A positive charge carrier, a hole, shared between two equivalent ions can trap itself. If the surroundings of one ion relax more than those of the other, the hole shifts towards the more relaxed site and pulls the distortion further. Working against this are the stiffness of the lattice and the transfer energy $t$, which favours equal sharing. The figure shows the outcome for a two-site model with classical ions and round parameters that belong to no particular material. The coordinate $u$ measures the difference between the two distortions, $V$ is the energy, and $E_r$ is the relaxation energy of a hole held entirely on one site.

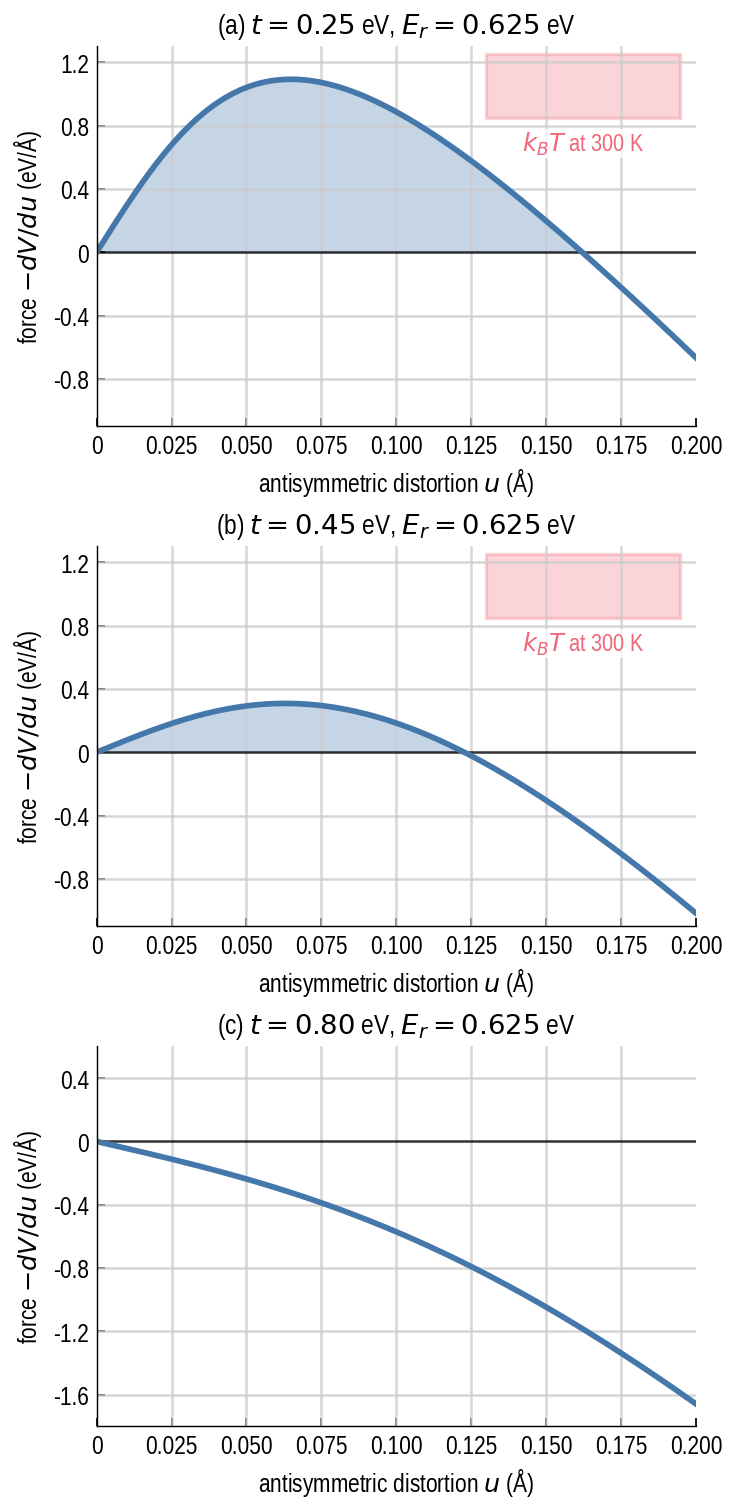

Where the curve lies above zero, the force drives the ions away from the even geometry, $u=0$. Where it crosses zero on the way down, they come to rest: the hole is trapped. Call that distortion $u^*$. An identical trap lies at $-u^*$, with the hole mainly on the other ion, and to get there the ions must pass back through $u=0$. The energy needed for this is the hopping barrier. It is plotted nowhere, but it can be measured on the page, because force times distance is energy:

$$V(0)-V(u^*)=\int_0^{u^*}\left(-\frac{dV}{du}\right)du .$$

The barrier is the blue area.

To put a number on it, use the grid. One cell is 0.025 Å wide and 0.4 eV/Å high, so it is worth 0.010 eV. The pink rectangle is an energy too, drawn to the same scale: about 0.065 Å × 0.40 eV/Å = 0.026 eV, the thermal energy $k_BT$ at 300 K.

Begin with panel (b). The blue region is close to a parabolic arch, whose area is two thirds of base times height:

$$\tfrac23\times 0.123\ \text{Å}\times 0.31\ \text{eV/Å}\approx 0.025\ \text{eV}.$$

Blue and pink are practically equal. The trap exists, but at room temperature it will not hold the hole on one site for long.

Now count the blue cells in panel (a), joining partial cells into whole ones, and divide the energy you find by $k_BT$. Call the result $n$. The Boltzmann factor $e^{-n}$, which governs how often thermal motion supplies the barrier energy, should come out between 1 and 2 per cent. In panel (b) the same factor is nearly 40 per cent.

Compare the two blue regions once more. From (a) to (b) the base shortens by only about a quarter, while the height falls to less than a third. Most of the barrier is lost through the weaker force, not through the shorter path. Two traps with rather similar distortions can therefore hold a hole very unequally. In panel (c) the force opposes every distortion, so there is no trap and no barrier to measure.